How long must I purge trimethylaluminium from a small showerhead reactor?

My cycle admits trimethylaluminium (TMA) and a second reactant in turn to the same small chamber. Between the two doses a purge gas flows in through the showerhead while the pump keeps running. I want the TMA pressure to fall from p₀, its value when the TMA valve closes, to a tolerance p_tol before the second valve opens.

I was given the rule t = (V/S) ln(p₀/p_tol), where V is the chamber volume and S the pumping speed, but without a derivation. Three things puzzle me:

(a) Why is any TMA left after one full chamber volume has been pumped out?
(b) Why is the flow of purge gas absent from the rule?
(c) What does a ten times smaller residue cost, and does it matter whether I state the residue as a pressure or as a mole fraction?

ANSWER

The rule follows from counting the TMA molecules in a stirred volume. With the residence time τ = V/S it reads

    t = τ ln(p₀/p_tol),

and each further factor of 10 in TMA partial pressure adds τ ln 10 = 2.303 τ. The premises come first, then the derivation, then your three questions, and then two cases in which a premise is dropped.

1. Premises and conventions

Here p is the partial pressure of TMA, P is the total pressure, and ln is the natural logarithm. Time starts at t = 0, when the TMA valve has closed. The tolerance satisfies 0 < p_tol < p₀.

(i) The chamber is well mixed. At each moment the gas has the same composition and pressure everywhere in V, and the gas that leaves has this composition too.

(ii) The gas is ideal, and V and the temperature T are constant. N molecules of TMA in the chamber then give p = N k_B T/V.

(iii) The volumetric pumping speed S is constant. It is the volume of chamber gas, measured at chamber temperature and pressure, that leaves through the outlet per unit time. The effect of the outlet line is included in S.

(iv) For t > 0 no TMA enters the gas. The valve is tight, the purge gas contains no TMA, the showerhead holds none, and the walls release none.

(v) For t > 0 TMA leaves the gas through the outlet alone. It is neither taken up by surfaces nor consumed by reactions.

2. The molecule balance

The number of TMA molecules per volume is n = N/V. During a short time dt the outlet takes a volume S dt of chamber gas. By premise (i) this volume contains n S dt molecules of TMA. By premises (iv) and (v) nothing else changes N, so

    dN = −n S dt = −(S/V) N dt.

Division by dt gives

    dN/dt = −(S/V) N.

By premise (ii), p is N times the constant k_B T/V. Multiplying both sides by this constant gives

    dp/dt = −p/τ,   τ = V/S.                         (1)

The quotient of a volume and a volume per time is a time, as the left side requires.

3. Solving for the pressure

Multiply p by exp(t/τ) and differentiate the product:

    d/dt [p exp(t/τ)] = (dp/dt + p/τ) exp(t/τ) = 0.

The bracket vanishes because of (1). The product is therefore constant and keeps its initial value p₀, which gives

    p(t) = p₀ exp(−t/τ).                             (2)

This function falls strictly from p₀ towards zero, so it passes each value between zero and p₀ once. Setting p(t) = p_tol gives

    exp(t/τ) = p₀/p_tol,

and the logarithm of both sides gives the purge time

    t = τ ln(p₀/p_tol) = (V/S) ln(p₀/p_tol).         (3)

Now replace p_tol by p_tol/10. The new time is

    τ ln(10 p₀/p_tol) = τ ln(p₀/p_tol) + τ ln 10.

The added term contains neither p₀ nor p_tol. Each decade of partial pressure thus costs the same time, 2.303 V/S.

4. Question (a): why one chamber volume is not enough

Divide the purge into m equal steps. In each step, remove the volume S t/m of mixed gas from the chamber, let the remaining gas and fresh purge gas fill V again, and stir. The removed part is the fraction S t/(mV) = t/(mτ) of the chamber, so the fraction 1 − t/(mτ) of the TMA stays. After m steps the remaining fraction is

    [1 − t/(mτ)]^m.

For m → ∞ this tends to exp(−t/τ), in agreement with (2).

The picture answers the question. Each portion removed consists partly of purge gas that has just come in, and the share of TMA in it falls as the purge goes on. When one chamber volume has been pumped, t = τ and the fraction exp(−1) = 0.368 of the TMA is still there.

If the purge gas pushed the old gas out like a piston at constant pressure, without mixing, the chamber would be clear at t = V/S. The logarithm in (3) therefore comes from premise (i).

The number of chamber volumes pumped during the purge is S t/V = t/τ. By (3) this number is ln(p₀/p_tol), whatever the size of the chamber.

5. Question (b): where the purge gas enters

Let Q be the inflow of purge gas, expressed as k_B T times the number of molecules entering per unit time. Its unit is pressure times volume per time. Counting all molecules in the way of section 2 gives

    V dP/dt = Q − S P.                               (4)

The flow Q appears in the balance of the total pressure. It does not appear in (1), because the purge gas brings no TMA. What it does to the purge time depends on what is held fixed.

Fixed pumping speed. If S is fixed, τ = V/S does not depend on Q. The total pressure tends to

    P∞ = Q/S,

as (4) shows when dP/dt = 0. More purge gas raises P∞ in proportion and leaves the decay of the TMA partial pressure unchanged.

Fixed total pressure. Suppose that a control valve at the outlet holds P constant. Then dP/dt = 0 in (4), and the pumping speed must be S = Q/P. With Q and P constant, S is constant too, so premise (iii) holds and (3) becomes

    t = (P V/Q) ln(p₀/p_tol).                        (5)

In this mode twice the purge flow at the same pressure halves the purge time. The flow is absent from your rule because it is contained in S.

6. Question (c): pressure or mole fraction

The mole fraction of TMA is x = p/P. At fixed total pressure x is proportional to p, and a decade of x costs τ ln 10, as a decade of p does.

At fixed pumping speed the total pressure can change during the purge. Take the case in which the purge gas flows at the same Q during the dose and the purge, and its own partial pressure has reached the steady value P∞ = Q/S by t = 0. The balance of the purge gas alone has the form of (4), so its partial pressure then stays at P∞. The total pressure is P∞ + p, and

    x = p/(P∞ + p).

Solving for p gives

    p = P∞ x/(1 − x).                                (6)

A tolerance x_tol for the mole fraction is thus the same demand as the pressure tolerance p_tol = P∞ x_tol/(1 − x_tol). Inserting this in (3) gives

    t = τ ln[ p₀ (1 − x_tol) / (x_tol P∞) ].         (7)

The cost of a decade in x follows from (6). Going from x₁ to x₁/10 lowers the partial pressure by the factor

    [x₁/(1 − x₁)] · [(1 − x₁/10)/(x₁/10)] = (10 − x₁)/(1 − x₁),

and therefore takes the time

    τ ln[(10 − x₁)/(1 − x₁)].                        (8)

For 0 < x₁ < 1 we have 10 − x₁ > 10 (1 − x₁), so this time is longer than τ ln 10. It tends to τ ln 10 for x₁ → 0. The reason for the difference is that the total pressure falls along with p, which holds the mole fraction up. The equal cost of each decade is thus a statement about partial pressure. It carries over to the mole fraction at constant total pressure, and in the limit of small x at constant S.

7. What the rule says about planning a cycle

Differentiating (3) shows how the purge time responds to small changes of its four inputs:

    dt = t (dV/V − dS/S) + τ (dp₀/p₀ − dp_tol/p_tol).

A relative change of V or S changes t by the same relative amount, up to the sign. A relative change of p₀ or p_tol is multiplied by τ instead of t. When t > τ, one per cent in V or S therefore shifts the purge time by more than one per cent in p₀ or p_tol does. For a finite change, (3) gives the answer directly: if p₀ was underestimated by a factor of 2, the purge must last longer by τ ln 2 = 0.693 τ.

The tolerance can also be set as an exposure, which is the time integral of the pressure. If the balance (1) continues to hold after the time t, the TMA exposure still to come is

    E = ∫ p dt′ (from t to ∞) = τ p₀ exp(−t/τ) = τ p(t).

An allowed exposure E_tol is thus equivalent to p_tol = E_tol/τ. For E_tol < τ p₀ the purge time is

    t = τ ln(τ p₀/E_tol).                            (9)

A smaller τ shortens this time in two ways, through the factor in front and through the logarithm.

The residence time can be found from the decay itself. Two partial pressures p₁ and p₂, read at times t₁ < t₂ during the purge, satisfy p₁/p₂ = exp[(t₂ − t₁)/τ] by (2), so that

    τ = (t₂ − t₁)/ln(p₁/p₂).                         (10)

If the instrument gives a signal proportional to p, the factor of proportionality cancels in p₁/p₂ and need not be known. A constant offset in the signal does not cancel. It has to be subtracted first.

8. Dropping a premise: walls that release TMA

Suppose that the walls release TMA at a constant rate q > 0, in the same unit as Q. The balance becomes

    V dp/dt = q − S p,

or, with p_f = q/S,

    dp/dt = −(p − p_f)/τ.

This is equation (1) for the difference p − p_f. Its solution is

    p(t) = p_f + (p₀ − p_f) exp(−t/τ).               (11)

For p₀ > p_f the pressure falls towards the floor p_f and stays above it. A tolerance p_tol ≤ p_f is then not reached at any finite time. For p_f < p_tol < p₀ the purge time is

    t = τ ln[(p₀ − p_f)/(p_tol − p_f)].              (12)

Subtracting the same positive p_f from the larger and the smaller pressure increases their ratio, so (12) is longer than (3). It grows without bound as p_tol approaches p_f. The equal cost of each decade thus depends on the premise that the walls release nothing.

The slope of ln p against time tests this premise. From (11),

    d(ln p)/dt = −(1/τ)(1 − p_f/p).

For p_f = 0 the slope is constant and the plot is a straight line. With constant release the slope becomes flatter as p falls towards p_f.

Without wall release the pressure keeps falling along a straight line, whereas with constant release it bends away from this line and levels off at the floor p_f. The plot shows this for p/p₀ from (11), on a logarithmic scale against t/τ, with p_f = 0 and with two assumed floors, p_f/p₀ = 1 × 10⁻⁴ and 0.001. The curves nearly coincide at first, so the early part of a purge hardly reveals the release.

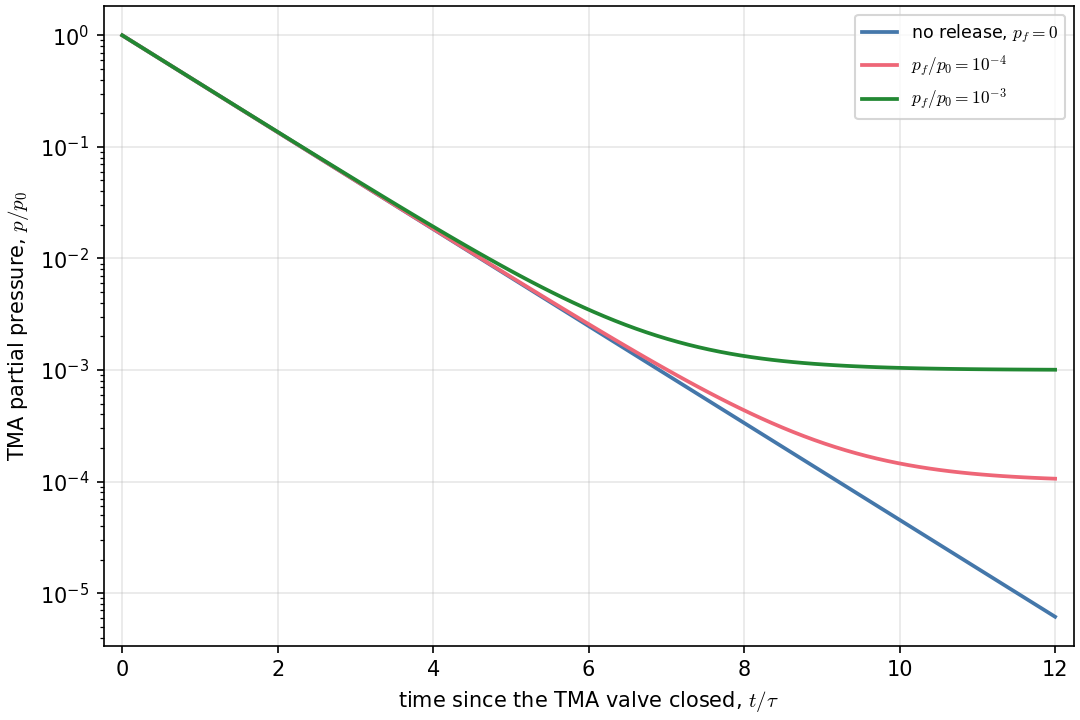

9. Dropping a premise: TMA left in the showerhead

Your reactor has a second gas volume, the plenum behind the showerhead plate. Suppose that at t = 0 it contains N₁₀ molecules of TMA, while the chamber contains N₂₀ = p₀V/(k_B T). Let the plenum be well mixed too, with a constant residence time τ₁ < τ, and let the purge gas pass through it into the chamber. Then

    dN₁/dt = −N₁/τ₁,
    dN₂/dt = N₁/τ₁ − N₂/τ.

The first equation gives N₁ = N₁₀ exp(−t/τ₁). Multiplying the second by exp(t/τ) gives

    d/dt [N₂ exp(t/τ)] = (N₁₀/τ₁) exp[−t(1/τ₁ − 1/τ)].

Since 1/τ₁ − 1/τ = (τ − τ₁)/(τ τ₁), integration from 0 to t yields

    N₂(t) = N₂₀ exp(−t/τ) + N₁₀ [τ/(τ − τ₁)] [exp(−t/τ) − exp(−t/τ₁)].   (13)

The last exponential enters with a minus sign. Leaving it out gives an upper bound on N₂, and with it a purge time that is sufficient:

    t_suff = τ ln(p₀/p_tol) + τ ln[1 + (N₁₀/N₂₀) τ/(τ − τ₁)].            (14)

The second term is the allowance for the plenum. It does not depend on p_tol, so in (14) a further decade again adds τ ln 10. For N₁₀ = 0 the allowance vanishes and (3) returns.

10. Numerical illustration: a TMA purge in a small showerhead reactor

Take a model reactor that meets premises (i) to (v), with an empty plenum at t = 0 and a fixed pumping speed. All its parameters are assumed:

    chamber volume                         V = 400 cm³
    pumping speed at the chamber           S = 1000 cm³/s
    TMA partial pressure at t = 0          p₀ = 20 Pa
    tolerated TMA partial pressure         p_tol = 0.001 Pa
    steady partial pressure of purge gas   P∞ = 100 Pa

The residence time is

    τ = V/S = 0.400 s.

The pressure ratio is p₀/p_tol = 20000, and its natural logarithm is 9.90. Equation (3) gives the purge time

    t = 0.400 s × 9.90 = 3.96 s.

During this time 9.90 chamber volumes are pumped. After the first of them the TMA pressure is still 7.36 Pa.

Each further decade of partial pressure adds τ ln 10 = 0.921 s. A tolerance of 1.00 × 10⁻⁴ Pa would therefore need 4.88 s per purge. Over an assumed run of 200 cycles, with one such purge in each, the stricter tolerance costs 184 s more.

The mole fraction of TMA starts at p₀/(P∞ + p₀) = 0.167. By (8) its first decade takes 0.987 s, which is longer than the 0.921 s for a decade of partial pressure. At the end of the purge the mole fraction is 1.00 × 10⁻⁵.

For this model reactor, the second valve may open 3.96 s after the TMA valve has closed.